# Zero-point energy of a harmonic crystal, and LiH against LiD

## 1. Claim and conventions

I take a crystal of $N$ atoms with periodic boundaries. The index $a$ labels an atom together with a Cartesian direction, $u_a$ is the displacement from equilibrium, and $m_a$ is the mass of the atom concerned. The potential energy is quadratic,

$$V=V_0+\tfrac12\sum_{ab}\Phi_{ab}u_au_b ,$$

and I count the zero-point energy $E_0$ from the minimum $V_0$. With $q_a=\sqrt{m_a}\,u_a$ and conjugate momenta $p_a$, where $[q_a,p_b]=i\hbar\delta_{ab}$, the Hamiltonian becomes

$$H-V_0=\tfrac12\sum_a p_a^2+\tfrac12\sum_{ab}q_aD_{ab}q_b,\qquad D_{ab}=\frac{\Phi_{ab}}{\sqrt{m_am_b}} .$$

The matrix $D$ is real and symmetric, and its eigenvalues $\omega_j^2$ are not negative. Coordinates with $\omega_j=0$ describe free sliding. I put their momenta to zero, so they carry no energy, and I work in the space of the remaining coordinates, where $D$ is positive definite.

Let $g(\omega)$ be the density of modes per atom, normalised so that $\int g\,d\omega$ is the number of directions in which an atom may move. The claim is

$$E_0=\frac{\hbar}{2}\,\mathrm{Tr}\sqrt D=\frac{N\hbar}{2}\int_0^\infty \omega\,g(\omega)\,d\omega ,\qquad \langle T\rangle=\langle V-V_0\rangle=\tfrac12E_0 .$$

So the energy is $\hbar/2$ times the first moment of the mode spectrum, and its kinetic and potential halves are equal.

## 2. The lattice I use for LiH and LiD

I want a two-mass crystal on which both routes can be carried to a number. My model is a rock-salt lattice in which each nearest-neighbour bond is an unstretched spring of constant $f$. To second order, a spring along $x$ responds to the difference of the $x$ displacements at its ends and to nothing else. The lattice therefore splits into independent diatomic chains, and each ion takes part in three of them, one for each direction.

Let $m$ be the mass of H or D, $M$ the mass of Li, $\mu=mM/(m+M)$, and $a$ the repeat length of the chain. For wavevector $k$ I write $\theta=ka/2$. The $2\times2$ block of $D$ is

$$D_k=\begin{pmatrix}2f/m & -f(1+e^{-2i\theta})/\sqrt{mM}\\ -f(1+e^{2i\theta})/\sqrt{mM} & 2f/M\end{pmatrix}.$$

Its trace does not depend on $k$, and I call it $\omega_0^2$:

$$\mathrm{tr}\,D_k=\frac{2f}{\mu}\equiv\omega_0^2,\qquad \det D_k=\frac{4f^2}{mM}\sin^2\theta .$$

At $k=0$ the determinant vanishes, so $\omega_0$ is the optical frequency at the zone centre. The model has one such frequency for all three directions. I fix it for LiH by the mean square of the compiled transverse and longitudinal values,

$$\omega_0^2=\tfrac13\left(2\omega_{TO}^2+\omega_{LO}^2\right),$$

with wavenumbers of 592.41 cm$^{-1}$ (TO) and 1120.11 cm$^{-1}$ (LO), both listed by arXiv:2311.05107. This choice sets $f$. The given masses are 1.008 amu for H, 2.014 amu for D and 6.94 amu for Li. I keep $f$ the same for LiD, because the force constants are derivatives of a potential that does not contain the nuclear masses. The energies below belong to this model.

One dimensionless number then describes each isotopic version:

$$r=\frac{2\mu}{\sqrt{mM}} .$$

## 3. Route A: normal modes and ladder operators

**Separation.** Since $D$ is real and symmetric, there is an orthogonal matrix $e$ with $\sum_bD_{ab}e_{bj}=\omega_j^2e_{aj}$. I define

$$Q_j=\sum_ae_{aj}q_a,\qquad P_j=\sum_ae_{aj}p_a .$$

Orthogonality gives $[Q_i,P_j]=i\hbar\delta_{ij}$, and the Hamiltonian falls apart into

$$H-V_0=\sum_jH_j,\qquad H_j=\tfrac12\left(P_j^2+\omega_j^2Q_j^2\right).$$

**Lowest energy of one mode.** I drop the index $j$ and set

$$A=\frac{\omega Q+iP}{\sqrt{2\hbar\omega}} .$$

Multiplying out and keeping the order of the operators,

$$A^\dagger A=\frac{\omega^2Q^2+P^2+i\omega[Q,P]}{2\hbar\omega}=\frac{H_j}{\hbar\omega}-\frac12 ,$$

so that $H_j=\hbar\omega(A^\dagger A+\tfrac12)$. For any normalised state $\psi$ the mean of $A^\dagger A$ is the squared length of $A\psi$, which cannot be negative. Hence no state lies below $\hbar\omega/2$. The bound is reached if $A\psi=0$, which reads

$$\left(\omega Q+\hbar\frac{d}{dQ}\right)\psi=0,\qquad \psi\propto e^{-\omega Q^2/2\hbar} .$$

This function is normalisable, so $\hbar\omega/2$ is the ground-state energy of the mode.

**Sum over modes.** The modes are independent, and the product of their ground states is the ground state of the crystal. Therefore

$$E_0=\sum_j\frac{\hbar\omega_j}{2}=\frac\hbar2\mathrm{Tr}\sqrt D .$$

Collecting the frequencies in $g(\omega)$ turns the sum into the first moment stated in section 1.

**Kinetic and potential halves.** For the Gaussian above, $\langle Q^2\rangle=\hbar/2\omega$. Its derivative is $-(\omega Q/\hbar)\psi$, which gives $\langle P^2\rangle=\omega^2\langle Q^2\rangle=\hbar\omega/2$. Each half of $H_j$ thus has the mean $\hbar\omega/4$, and the equality holds mode by mode. Going back to the atoms,

$$\frac12\langle p_a^2\rangle=\frac12\sum_je_{aj}^2\frac{\hbar\omega_j}{2}=\frac\hbar4\left[\sqrt D\right]_{aa} ,$$

which tells me how the kinetic energy is divided among atoms of different mass.

**Three standard spectra.**

*Nearest-neighbour chain.* For equal masses $M$, displacements along one direction and springs $f$, the equation of motion gives $\omega_k=\omega_{max}|\sin(ka/2)|$ with $\omega_{max}=2\sqrt{f/M}$. The mean of $|\sin|$ over the zone is $2/\pi$, so

$$\frac{E_0}{N}=\frac\hbar2\cdot\frac{2\omega_{max}}{\pi}=\frac{\hbar\omega_{max}}{\pi} .$$

*Debye model.* Three modes per atom are spread as $g=9\omega^2/\omega_D^3$ up to the cut-off $\omega_D$, and $k_B\Theta_D=\hbar\omega_D$. Then

$$\frac{E_0}{N}=\frac\hbar2\int_0^{\omega_D}\frac{9\omega^3}{\omega_D^3}\,d\omega=\frac98k_B\Theta_D .$$

*Einstein model.* All three modes per atom lie at $\omega_E$, and $k_B\Theta_E=\hbar\omega_E$. Then $E_0/N=\tfrac32k_B\Theta_E$.

If all atoms have the same mass $M$, then $D=\Phi/M$. Every frequency, and with it $E_0$, scales as $M^{-1/2}$ at fixed force constants.

**The Li–H lattice.** Each $k$ has an upper frequency $\omega_+$ and a lower one $\omega_-$. I need their sum, and I can get it without solving for either:

$$(\omega_++\omega_-)^2=\mathrm{tr}\,D_k+2\sqrt{\det D_k}=\omega_0^2\left(1+r|\sin\theta|\right).$$

Averaging over the zone and counting three directions, the zero-point energy per ion pair is

$$E_0^{pair}=\frac{3\hbar\omega_0}{2}\,\frac1\pi\int_0^\pi\sqrt{1+r\sin\theta}\;d\theta .$$

For LiH this gives 179 meV and for LiD 139 meV.

## 4. Route B: response to a growing force

Here I use neither normal coordinates nor ladder operators. I ask how the crystal yields to a weak force, and I read the ground-state fluctuations from the answer.

**Response from the equation of motion.** I add the term $-\sum_bF_be^{\xi t}q_b$ to $H$, with $\xi>0$, and let the crystal start in its ground state at $t\to-\infty$. Ehrenfest's theorem gives

$$\frac{d^2\langle q_a\rangle}{dt^2}=-\sum_bD_{ab}\langle q_b\rangle+F_ae^{\xi t} .$$

The solution that grows with the force is $\langle q_a\rangle=\sum_b\chi_{ab}(\xi)F_be^{\xi t}$, where

$$\chi(\xi)=(D+\xi^2)^{-1} .$$

This is the harmonic displacement Green's function at the imaginary frequency $i\xi$, with the sign fixed by the response.

**The same response from perturbation theory.** First-order time-dependent perturbation theory gives

$$\chi_{ab}(\xi)=\frac i\hbar\int_0^\infty e^{-\xi\tau}\langle[q_a(\tau),q_b(0)]\rangle\,d\tau .$$

I insert the stationary states $|n\rangle$ with excitation energies $\hbar w_n>0$ above the ground state $|0\rangle$. The Hamiltonian is real, so I may choose real wave functions, and the products $C_n=\langle0|q_a|n\rangle\langle n|q_b|0\rangle$ are real. The commutator then has the mean $-2i\sum_nC_n\sin w_n\tau$. With

$$\int_0^\infty e^{-\xi\tau}\sin(w\tau)\,d\tau=\frac{w}{w^2+\xi^2}$$

I obtain

$$\chi_{ab}(\xi)=\frac2\hbar\sum_{n\ne0}C_n\frac{w_n}{w_n^2+\xi^2} .$$

I do not need to know the $w_n$, because they drop out on integration over $\xi$: each fraction contributes $\pi/2$. In the unforced ground state the mean force vanishes, so $D\langle q\rangle=0$ and $\langle q\rangle=0$. The term $n=0$ is therefore absent from the completeness sum too, and $\sum_{n\neq0}C_n=\langle q_aq_b\rangle$. The result is

$$\langle q_aq_b\rangle=\frac\hbar\pi\int_0^\infty\left[(D+\xi^2)^{-1}\right]_{ab}d\xi .$$

**Potential energy.** Contracting with $\tfrac12D$,

$$\langle V-V_0\rangle=\frac{\hbar}{2\pi}\int_0^\infty\mathrm{Tr}\left[D(D+\xi^2)^{-1}\right]d\xi .$$

**Kinetic energy.** I take $G=\tfrac12\sum_a(q_ap_a+p_aq_a)$. Its rate of change is

$$\frac i\hbar[H,G]=\sum_ap_a^2-\sum_{ab}q_aD_{ab}q_b .$$

The mean of the left side vanishes in a stationary bound state. So $\langle T\rangle=\langle V-V_0\rangle$, and doubling the potential part gives the total:

$$E_0=\frac\hbar\pi\int_0^\infty\mathrm{Tr}\left[D(D+\xi^2)^{-1}\right]d\xi .$$

For a positive number $\omega^2$ in place of $D$ the integral is $\pi\omega/2$. A symmetric matrix obeys the same formula eigenvalue by eigenvalue, so the right side equals $\tfrac\hbar2\mathrm{Tr}\sqrt D$, and Route B has reached the claim.

**The standard spectra again.** For the equal-mass chain I use the average

$$\frac1\pi\int_0^\pi\frac{d\theta}{\alpha+\beta\sin^2\theta}=\frac{1}{\sqrt{\alpha(\alpha+\beta)}}\qquad(\alpha,\beta>0).$$

With $\alpha=\xi^2$ and $\beta=\omega_{max}^2$, the trace per atom is $1-\xi/\sqrt{\xi^2+\omega_{max}^2}$. Its antiderivative $\xi-\sqrt{\xi^2+\omega_{max}^2}$ runs from $-\omega_{max}$ to 0, and I find

$$\frac{E_0}{N}=\frac\hbar\pi\,\omega_{max} ,$$

in agreement with Route A. For the Debye and Einstein spectra I write the trace per atom as $\int g(\omega)\,\omega^2/(\omega^2+\xi^2)\,d\omega$. Integrating over $\xi$ first returns $\tfrac\hbar2\int\omega g\,d\omega$, and the values $\tfrac98k_B\Theta_D$ and $\tfrac32k_B\Theta_E$ follow as before.

**The Li–H lattice again.** For a $2\times2$ block,

$$\mathrm{tr}\left[D_k(D_k+\xi^2)^{-1}\right]=2-\frac{\xi^2(2\xi^2+\omega_0^2)}{\xi^4+\omega_0^2\xi^2+\det D_k} .$$

The determinant is $\tfrac14r^2\omega_0^4\sin^2\theta$, so the zone average is the one quoted above, with $\alpha=\xi^4+\omega_0^2\xi^2$ and $\beta=\tfrac14r^2\omega_0^4$. With $x=\xi/\omega_0$ and three directions,

$$E_0^{pair}=\frac{3\hbar\omega_0}{\pi}\int_0^\infty\left[2-\frac{x(2x^2+1)}{\sqrt{(x^2+1)(x^4+x^2+r^2/4)}}\right]dx .$$

No mode frequency was computed on the way to this integral. It gives 179 meV for LiH and 139 meV for LiD, the values of Route A.

## 5. The lattice energy difference

By lattice energy $W$ I mean the energy needed at zero temperature to separate the crystal into free ions at rest. Counting $V_0$ per pair from the energy of those ions, I have $W=-V_0-E_0^{pair}$. I take $V_0$ to be the same for both isotopes, and then

$$W(\mathrm{LiD})-W(\mathrm{LiH})=E_0^{pair}(\mathrm{LiH})-E_0^{pair}(\mathrm{LiD}) .$$

| Model crystal | $\hbar\omega_0$ (meV) | $r$ | $E_0^{pair}$ (meV) | $T_m/E_0^{pair}$ |
|---|---|---|---|---|
| LiH | 100 | 0.666 | 179 | 0.383 |
| LiD | 75.2 | 0.835 | 139 | 0.341 |

The model's LiD is bound more strongly by 39.7 meV per pair, or 3.83 kJ/mol.

The last column holds the kinetic energy $T_m$ of the H or D ion as a fraction of the whole zero-point energy. It explains why $m^{-1/2}$ scaling cannot be applied to the whole crystal when one of two masses is changed. At fixed $\Phi$ the mass $m$ enters $H$ through the kinetic energy of that sublattice, and the Hellmann–Feynman theorem gives

$$\frac{\partial E_0^{pair}}{\partial m}=-\frac{T_m}{m},\qquad -\frac{\partial\ln E_0^{pair}}{\partial\ln m}=\frac{T_m}{E_0^{pair}} .$$

To evaluate $T_m$ I use the diagonal element of $\sqrt D$ from Route A. The Cayley–Hamilton theorem applied to $\sqrt{D_k}$ yields

$$\sqrt{D_k}=\frac{D_k+\sqrt{\det D_k}}{\omega_++\omega_-} ,$$

where the determinant term multiplies the unit matrix. Hence

$$T_m=\frac{3\hbar\omega_0}{4}\,\frac1\pi\int_0^\pi\frac{\mu/m+\tfrac12r\sin\theta}{\sqrt{1+r\sin\theta}}\,d\theta .$$

The Li ions carry some of the kinetic energy, and the kinetic total is half of $E_0^{pair}$. The logarithmic slope therefore stays between 0 and $\tfrac12$. Integrating from $m_H$ to $m_D$ bounds the ratio of the two energies:

$$\sqrt{\frac{m_H}{m_D}}<\frac{E_0^{pair}(\mathrm{LiD})}{E_0^{pair}(\mathrm{LiH})}<1 .$$

The lower bound is 0.707, and the model's ratio is 0.778. Scaling the whole energy by $m^{-1/2}$ would have given a difference of 52.3 meV, which is larger than the model's result.

The zero-point energy per ion pair, $E_0^{pair}$, is plotted against the mass $m$ of the hydrogen isotope, with $f$ held at its LiH value and the Li mass at 6.94 amu. The spring model and the $m^{-1/2}$ scaling agree at the mass of H, but the model falls more slowly as $m$ grows. At the mass of D it lies 12.6 meV above the scaled value.

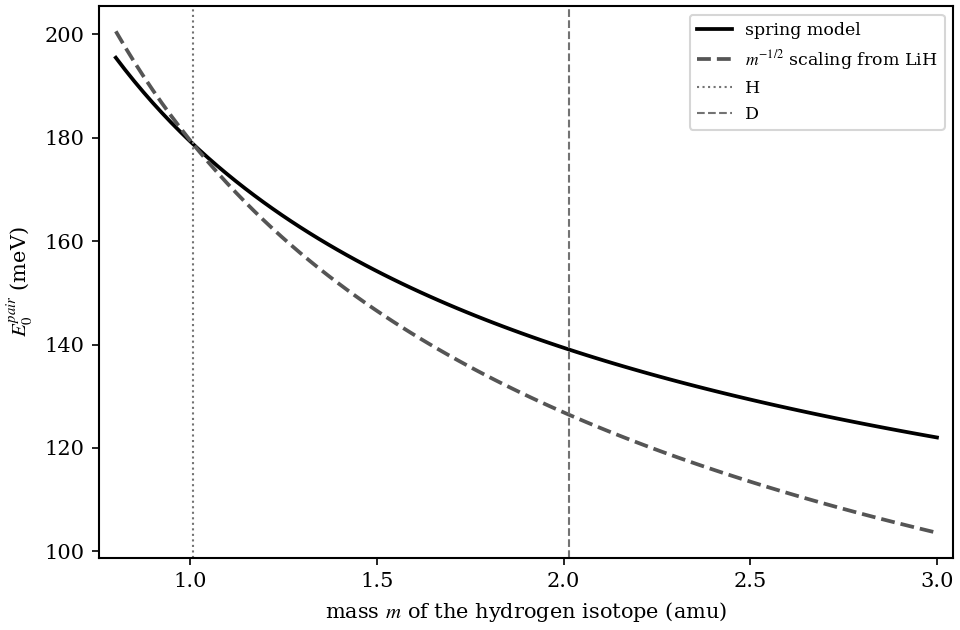

## 6. What each route assumes

**Both routes.** The potential energy is quadratic in the displacements, and the equilibrium is stable. The atoms are treated as distinguishable, so no exchange symmetry is imposed on the wave function. Free sliding coordinates are at rest. Energies are counted from the minimum of the potential.

**Route A.** I assume canonical commutators and a real symmetric $D$ that can be diagonalised by an orthogonal matrix. The quadratic form enters where the Hamiltonian separates into independent modes. The ground state is constructed explicitly, so its existence is a result of this route. The equality of kinetic and potential energy follows for each mode.

**Route B.** I assume that a normalisable, non-degenerate ground state exists, that the stationary states are complete, and that the force is weak enough for first-order response. The quadratic form closes the equation of motion for $\langle q\rangle$, gives the potential energy from $\langle q_aq_b\rangle$, and makes the virial relation an equality of $\langle T\rangle$ and $\langle V-V_0\rangle$. That equality follows here for the crystal as a whole.

**The special results.** The value $\hbar\omega_{max}/\pi$ assumes equal masses, nearest-neighbour springs and one direction of motion. The Debye and Einstein values assume their respective $g(\omega)$ with three modes per atom. The $M^{-1/2}$ law assumes one common mass and force constants that do not depend on it.

**The isotope difference.** I assume nearest-neighbour central springs, one zone-centre optical frequency fixed by the compiled LO and TO values, and the same $f$ and $V_0$ for LiH and LiD. The two routes share these premises, so their agreement checks the quantum mechanics and the integrals, and it does not check the spring model.